Hi Ilse,

You asked which shortcut to use for the hydrogen loss at your Si/SiO₂ interface: 42 s in vacuum, one sample at 860 K and one at 915 K. I checked all three against the full average over a Gaussian spread of dissociation energies (mean 2.69 eV, standard deviation 0.066 eV). The plot shows how far each one misses the share of defects that have lost their hydrogen and become active. It shows only the size of the miss, so I give the signs below.

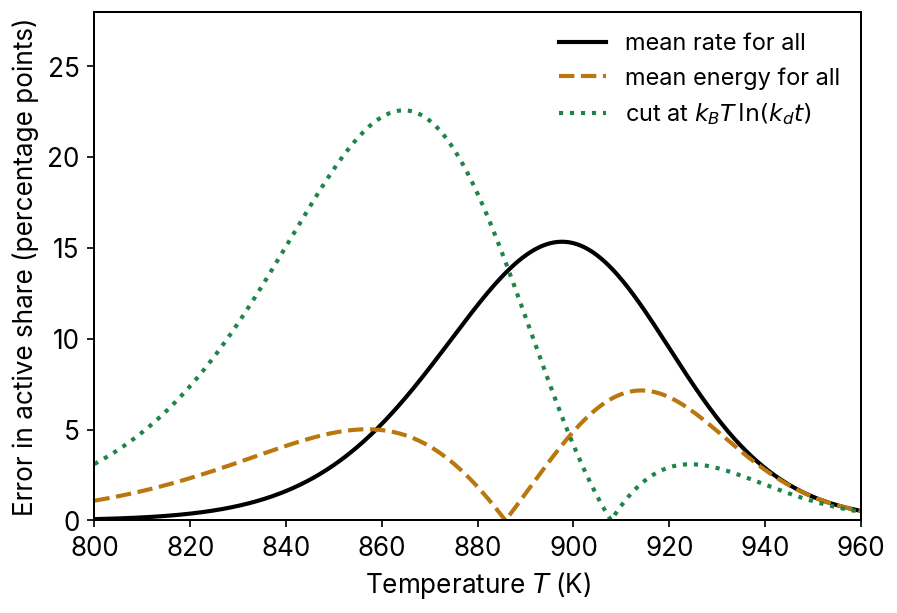

For the share in a single sample, take whichever curve is lowest at your temperature:

- **Mean rate for all (solid black)** wins on the cool side, until it meets the dashed curve just below 860 K. While few defects have reacted, the active share is proportional to the rate, so averaging the rates is nearly exact.
- **Mean energy for all (dashed orange)** wins in the middle, up to its crossing with the dotted curve.
- **The cut (dotted green)** wins from there to the hot end. It counts every defect with an energy below $k_BT\ln(k_dt)$ as active and the rest as intact ($k_B$ is Boltzmann's constant, $k_d$ the rate prefactor, $t$ the anneal time). That keeps the strongly bound tail, which a single rate uses up too early.

If you could have only one formula for single shares over the whole range, I'd take mean energy, because its worst miss is the smallest.

But you want the *increase* between the two samples, and that changes the choice. The dashed curve touches zero near 886 K because its error changes sign there: the estimate is too low on the cool side and too high on the hot side. Your samples sit on opposite sides, so the two misses add: about 5 + 7 = 12 percentage points too much increase.

The black curve never touches zero. The active share levels off as the rate grows, so putting the average rate into it always gives too high a value. Both misses therefore have the same sign and partly cancel. Read the black curve at 860 and 915 K and subtract: you should get about half the dashed curve's 12 points, even though black is the worse of the two at 915 K. The cut also changes sign between your samples, and its large miss at 860 K rules it out.

So: **use the mean rate for the increase.** If you later quote the 915 K share by itself, switch to the cut. The crossings belong to this anneal time and this energy spread, so send me the new values if either changes.

Best,
Tomasi

The calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
